Bridging limit on the solder volume between copper pillars

A solder joint between two copper pillars holds a fixed volume of liquid in a gap that is set from outside. Whatever exceeds the cylinder spanned by the pillar faces has to go sideways, toward the neighbouring joints. This section derives the volume at which two neighbours first touch when the side of each joint is a parabola, and rewrites that limit as a smallest gap and a smallest pitch.

1. Premises and notation

Each joint connects two coaxial cylindrical pillars of the same radius a. Their flat end faces are parallel and lie a distance h apart; h is called the gap. The axes of all joints are parallel, and all gaps lie between the same two planes. The pitch p is the distance between the axes of nearest neighbours, with p > 2a so that the pillars themselves are apart. The coordinate z runs along the axis of a joint and is measured from the midplane of the gap, which puts the faces at z = ±h/2. The distance from the axis is r. The volume V is that of all the molten solder in one joint, whichever pillar supplied it.

The model rests on five premises.

P1. The solder is an incompressible liquid without voids, and none is lost or consumed by reaction. V therefore stays constant when the gap changes.

P2. The joint is pinned. The solder covers both end faces, its contact lines lie on their rims, and it does not cover the side walls of the pillars.

P3. The joint is a body of revolution about the pillar axis and lies between the planes of the two faces. Its free surface is described by a profile r(z) for −h/2 ≤ z ≤ h/2.

P4. The profile is a polynomial in z of at most second degree, with r ≥ a. The side is thus straight or bulges outward as a parabola.

P5. Neighbouring joints do not affect each other's shape while they are apart, and they merge as soon as their surfaces have a point in common. Two merged joints are called a bridge.

All joints have the same volume, except in Section 6. Premise P4 prescribes the shape; Section 7 derives its relation to capillary equilibrium.

2. The profile

By P4 the profile has the form r(z) = k₀ + k₁z + k₂z². By P2 it passes through both rims, so that

k₀ + k₁h/2 + k₂h²/4 = a,
k₀ − k₁h/2 + k₂h²/4 = a.

Subtracting the second equation from the first gives k₁ = 0, so the profile is symmetric about the midplane. Define the bulge b as the amount by which the radius in the midplane exceeds the pillar radius, b = r(0) − a. Then k₀ = a + b, and either equation gives k₂ = −4b/h². Hence

r(z) = a + b(1 − 4z²/h²), with b ≥ 0. (1)

For given a and h the bulge is the single free parameter of the shape. The bracket in (1) rises from 0 at the faces to 1 at the midplane, so the largest radius of the joint is a + b. The circle on which it is reached is called the equator.

Let ψ be the angle between the tangent to the profile and the axis, so that tan ψ = |dr/dz|. From (1), dr/dz = −8bz/h², and the angle at either rim, ψ₀, obeys

tan ψ₀ = 4b/h. (2)

This angle determines what P2 demands of the pillar surfaces. By Gibbs's condition for a contact line on a sharp edge, the line stays on the rim as long as the liquid neither recedes over the face nor advances along the wall. Let θ_f be the receding contact angle on the face and θ_w the advancing contact angle on the wall, both measured through the solder. The free surface makes the angle π/2 + ψ₀ with the face. The wall is turned by a right angle from the face, so a contact line just beyond the edge would meet it at the angle ψ₀. Pinning therefore requires

θ_f ≤ π/2 + ψ₀ and ψ₀ ≤ θ_w. (3)

A face with θ_f ≤ π/2 meets the first inequality for every b ≥ 0. Since ψ₀ increases with b/h, the second inequality holds for a whole range of shapes if it holds for the one with the largest b/h.

3. The volume of one joint

By P3 the section of the joint at height z is a disc of area πr(z)². The volume is the integral of this area over the gap. With the scaled coordinate u = 2z/h, which runs from −1 to 1, we have dz = (h/2) du and r = a + b(1 − u²). Therefore

V = (πh/2) ∫ [a + b(1 − u²)]² du
  = (πh/2) ∫ [a² + 2ab(1 − u²) + b²(1 − u²)²] du. (4)

The three integrals needed, each from −1 to 1, are

∫ du = 2,
∫ (1 − u²) du = 2 − 2/3 = 4/3,
∫ (1 − u²)² du = ∫ (1 − 2u² + u⁴) du = 2 − 4/3 + 2/5 = 16/15.

Inserting them in (4) gives

V = πh(a² + 4ab/3 + 8b²/15). (5)

The first term is the cylinder between the faces, V₀ = πa²h. The other two make up the ring of solder outside that cylinder. They can be written as the product 2π(a + 2b/5) × (2bh/3). In the sense of Pappus's theorem, 2bh/3 is the area of the parabolic segment that generates the ring, and a + 2b/5 is the distance of its centroid from the axis.

At fixed a and h, the derivative of (5) is

dV/db = πh(4a/3 + 16b/15), (6)

which is positive for all b ≥ 0. The volume thus increases strictly with the bulge, starting from V₀ at b = 0, and it grows without bound. Each volume V ≥ V₀ belongs to one and just one bulge, and a larger volume means a larger bulge.

To find this bulge, introduce the fill ratio v = V/V₀ ≥ 1 and divide (5) by V₀:

v = 1 + (4/3)(b/a) + (8/15)(b/a)².

Multiplying by 30 and subtracting 5 completes the square:

30v − 5 = 25 + 40(b/a) + 16(b/a)² = (5 + 4b/a)².

Since b ≥ 0, the quantity 5 + 4b/a is the positive root, and

b = (a/4)[√(30v − 5) − 5]. (7)

At v = 1 the root equals 5 and the bulge vanishes, as it must for a cylinder.

4. First contact between neighbours

Consider two nearest neighbours. Let x be the coordinate along the line that joins their axes at right angles, with the axes at x = 0 and x = p. No point of a joint is farther than a + b from its own axis. Every point of the first joint therefore has x ≤ a + b, and every point of the second has x ≥ p − (a + b). Define the clearance

g = p − 2(a + b). (8)

If g > 0, any point of one joint is at least g away from any point of the other. The two points of the equators that face each other are separated by just this amount, so g is the shortest distance between the joints.

The clearance vanishes when the bulge takes the critical value

b_c = p/2 − a, (9)

which is half the free space between the pillars. For b = b_c the two equators meet halfway between the axes. At any other height r(z) < p/2, so the two sections there are still apart, and the contact consists of a single point.

For b > b_c, look at the two sections at height z. They are discs of radius r(z) whose centres are p apart, and they overlap where r(z) > p/2. By (1) and (9) this means b(1 − 4z²/h²) > b_c, or

|z| < (h/2)√(1 − b_c/b). (10)

This band has a nonzero height for every b > b_c. Two separate joints of the form (1) with such a bulge would have to share part of their volume, so they cannot exist side by side.

In an array, any pair of joints that are not nearest neighbours has an axis distance larger than p, and by (8) a larger clearance. First contact in the array is thus decided by the nearest neighbours, whatever the pattern of the array.

5. The bridging limit

Inserting the critical bulge (9) in the volume (5) gives the volume at first contact:

V_c = πh(a² + 4ab_c/3 + 8b_c²/15), with b_c = p/2 − a. (11)

Because V increases strictly with b, the three cases of Section 4 translate directly into volumes. For V₀ ≤ V < V_c the bulge is less than b_c and the joints are apart. For V = V_c they touch at one point and merge by P5. For V > V_c the bulge exceeds b_c, and no pair of separate joints exists. Under P1 to P5, equal joints therefore bridge at V_c and at every larger volume.

The limit can be written in terms of the pitch itself. The two terms that contain b_c are

4ab_c/3 = 2ap/3 − 4a²/3,
8b_c²/15 = 2p²/15 − 8ap/15 + 8a²/15.

On adding a², the coefficient of a² becomes 1 − 4/3 + 8/15 = 3/15, and that of ap becomes 2/3 − 8/15 = 2/15. Thus

V_c = (πh/15)(3a² + 2ap + 2p²). (12)

As p approaches 2a the bracket tends to 15a² and V_c tends to V₀: pillars with no space between them leave no room for a bulge.

It is convenient to express a volume as an equivalent thickness t = V/(πa²), the height of a cylinder of molten solder with the cross-section of the pillar. The fill ratio is then v = t/h, and the limit reads

t_c/h = V_c/V₀ = [3 + 2(p/a) + 2(p/a)²]/15. (13)

The permitted fill ratio depends on the geometry through the single ratio p/a, and the permitted thickness t_c is proportional to the gap.

Now let the pillars be pressed together, starting from h = t. By P1 the volume and t stay fixed, so v = t/h rises, and by (7) the bulge grows. Contact occurs at the gap for which V_c has fallen to V. Solving (12) for h gives this critical gap:

h_c = V/[(π/15)(3a² + 2ap + 2p²)]. (14)

The joints are apart for h_c < h ≤ t and bridge for h ≤ h_c.

If the volume and the gap are both given, contact sets a smallest pitch instead. Putting g = 0 in (8) and using (7) gives

p_c = 2(a + b) = (a/2)[√(30v − 5) − 1]. (15)

At a pitch p > p_c the clearance is g = p − p_c. Equations (12), (14) and (15) state the same contact condition, solved in turn for volume, gap and pitch.

6. Neighbours of unequal volume

Let two neighbours have the same a and h but different volumes V₁ and V₂, with bulges b₁ and b₂ given by (7). Both equators lie in the midplane, so the argument of Section 4 holds with the clearance p − 2a − b₁ − b₂. The joints bridge when

b₁ + b₂ ≥ 2b_c. (16)

Write b₁ = b_m + d and b₂ = b_m − d, where b_m is the mean bulge. Condition (16) becomes b_m ≥ b_c. Let V(b) denote the function (5). In the mean of the two volumes the terms linear in d cancel, and

(V₁ + V₂)/2 = V(b_m) + 8πhd²/15. (17)

At first contact b_m = b_c, so the mean volume of the pair exceeds V_c by 8πhd²/15. For any pair that bridges, V(b_m) ≥ V_c by (6), and the last term of (17) is not negative. It follows that a pair whose mean volume is below V_c does not bridge, even if one of the two volumes is above V_c. Conversely, if both volumes are at least V_c, both bulges are at least b_c and the pair bridges.

7. The parabola and capillary equilibrium

In this section P4 is set aside. Take the solder to be at rest, with a uniform surface tension γ, without gravity and in surroundings of uniform pressure. The excess pressure ΔP inside the joint is then uniform, and the Young–Laplace law makes the sum of the two principal curvatures equal to the constant κ = ΔP/γ. For a surface of revolution, with r′ = dr/dz and r″ = d²r/dz²,

−r″/(1 + r′²)^(3/2) + 1/[r√(1 + r′²)] = κ. (18)

Two results follow from this equation: a limit in which the parabola solves it, and a bound on the bulge of its solutions.

For the first, write r = a + b f(u) with b > 0, f(±1) = 0 and f(0) = 1, and define

ε = 2b/h and δ = h/(2a).

With primes on f denoting derivatives with respect to u, we have r′ = εf′, r″ = (4b/h²)f″ and b/a = εδ. Subtract the constant 1/a from both sides of (18) and multiply by h²/(4b). Since h²/(4ab) = δ/ε, the result is

−f″/(1 + ε²f′²)^(3/2) + (δ/ε){1/[(1 + εδf)√(1 + ε²f′²)] − 1} = constant. (19)

To lowest order the expression in braces is −εδf − ε²f′²/2, so the second term is −δ²f − δεf′²/2. It vanishes as ε and δ tend to zero, while the first term tends to −f″. In this limit f″ is constant, and the three conditions on f give f = 1 − u², which is the profile (1). The parabola is thus the limiting equilibrium shape for 2b ≪ h ≪ 2a. At contact 2b = p − 2a, so (11) gives the excess volume V_c − V₀ of equilibrium joints to leading order when

p − 2a ≪ h ≪ 2a. (20)

For the second result no small parameter is needed. Consider a solution of (18) that obeys P2 and P3 and has a single bulge: r rises monotonically from a at one rim to a largest value R = a + b, then falls monotonically to the other rim. Since cos ψ = 1/√(1 + r′²), differentiation shows that the derivative of r cos ψ with respect to z is rr′ times the left side of (18). It therefore equals κrr′, and integration gives

r cos ψ = κr²/2 + C.

On either branch of the profile, the constants κ and C are tied to the conditions cos ψ = 1 at r = R and cos ψ = cos ψ₀ at r = a. Eliminating them gives

cos ψ = [R(r² − a²) + a(R² − r²) cos ψ₀]/[r(R² − a²)]. (21)

By P3 the angle ψ₀ does not exceed π/2, so the term in cos ψ₀ is not negative. Drop it, and use R² − a² = b(R + a):

cos ψ ≥ [(r − a)/b] × R(r + a)/[r(R + a)].

The last factor is at least 1, because R(r + a) − r(R + a) = a(R − r) ≥ 0. With w = (r − a)/b, which runs from 0 to 1 along the branch, we obtain cos ψ ≥ w. As cot ψ increases with cos ψ, this implies cot ψ ≥ w/√(1 − w²). The height of the branch is the integral of |dz/dr| = cot ψ from r = a to r = R, and so

∫ cot ψ dr ≥ b ∫₀¹ w dw/√(1 − w²) = b.

The heights of the two branches add up to the gap. Hence

h ≥ 2b. (22)

An equilibrium joint of this kind has a radius of at most a + h/2, and its volume obeys

V ≤ πh(a + h/2)². (23)

Two such joints of equal shape can touch only if h ≥ p − 2a. For a smaller gap, (11) is the contact volume of the shape prescribed by P4, and it does not describe a contact between such equilibrium joints.

8. Numerical illustration

Take microbumps of diameter 10 µm at a pitch of 20 µm, pressed to a gap of 4 µm. The pillar radius is a = 5.0 µm, and by (9) the critical bulge is b_c = 5.0 µm. The three terms of (11) are

πha² = 314 µm³,
4πhab_c/3 = 419 µm³,
8πhb_c²/15 = 168 µm³,

and their sum is

V_c = 901 µm³.

This is 2.87 times the cylinder between the faces. By (13) it corresponds to an equivalent solder thickness t_c = 11.5 µm, counted over both pillars together. At contact, (2) gives the rim angle ψ₀ = 78.7°, so by (3) the premise of pinning requires an advancing contact angle of at least this value on the pillar walls.

Let the joints carry an assumed equivalent thickness t = 10 µm, a parameter of the model. Their volume is V = 785 µm³, which is below V_c, and their fill ratio is v = 2.5. Equation (7) gives a bulge of 4.21 µm, and (8) a clearance of 1.58 µm. By (14) these joints would touch at the gap h_c = 3.49 µm, that is, after a further travel of 0.51 µm. At the stated gap, (15) shows that they would touch if the pitch were reduced to p_c = 18.4 µm.

The figure compares the volume of these joints, V = 785 µm³, with the bridging limit (12) of the parabolic profile, plotted against the pitch for a = 5.0 µm and gaps of 2, 4 and 6 µm. Each curve starts from the cylinder volume V₀ at p = 2a and rises with the pitch, and joints on or above it bridge. The curve for the stated gap crosses V at p_c = 18.4 µm; since V_c is proportional to h, a smaller gap needs a larger pitch to keep the same joints apart.

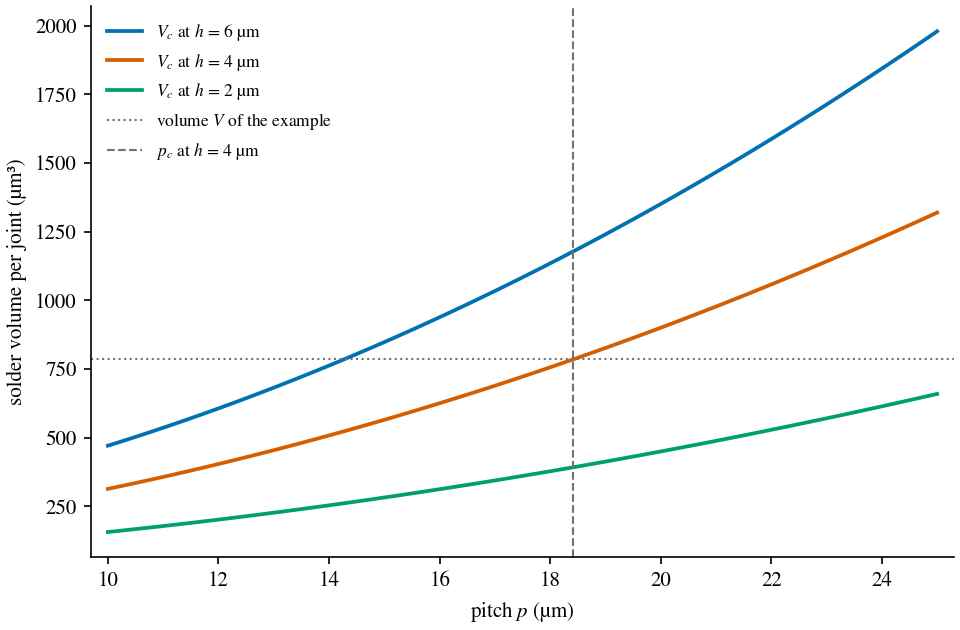

It remains to place the example with respect to Section 7. At contact ε = 2.5 and δ = 0.40. The gap is smaller than the space between the pillars, p − 2a = 10 µm, so (20) is not met. The bound (23) equals 616 µm³, which is less than both V and V_c. A joint of either volume therefore cannot be in capillary equilibrium as a single pinned, axisymmetric bulge between the planes of the faces, and the figures above belong to the prescribed parabolic profile. Within that model, neighbouring joints stay apart below 901 µm³ of solder each, first touch at that volume, and bridge at any larger one.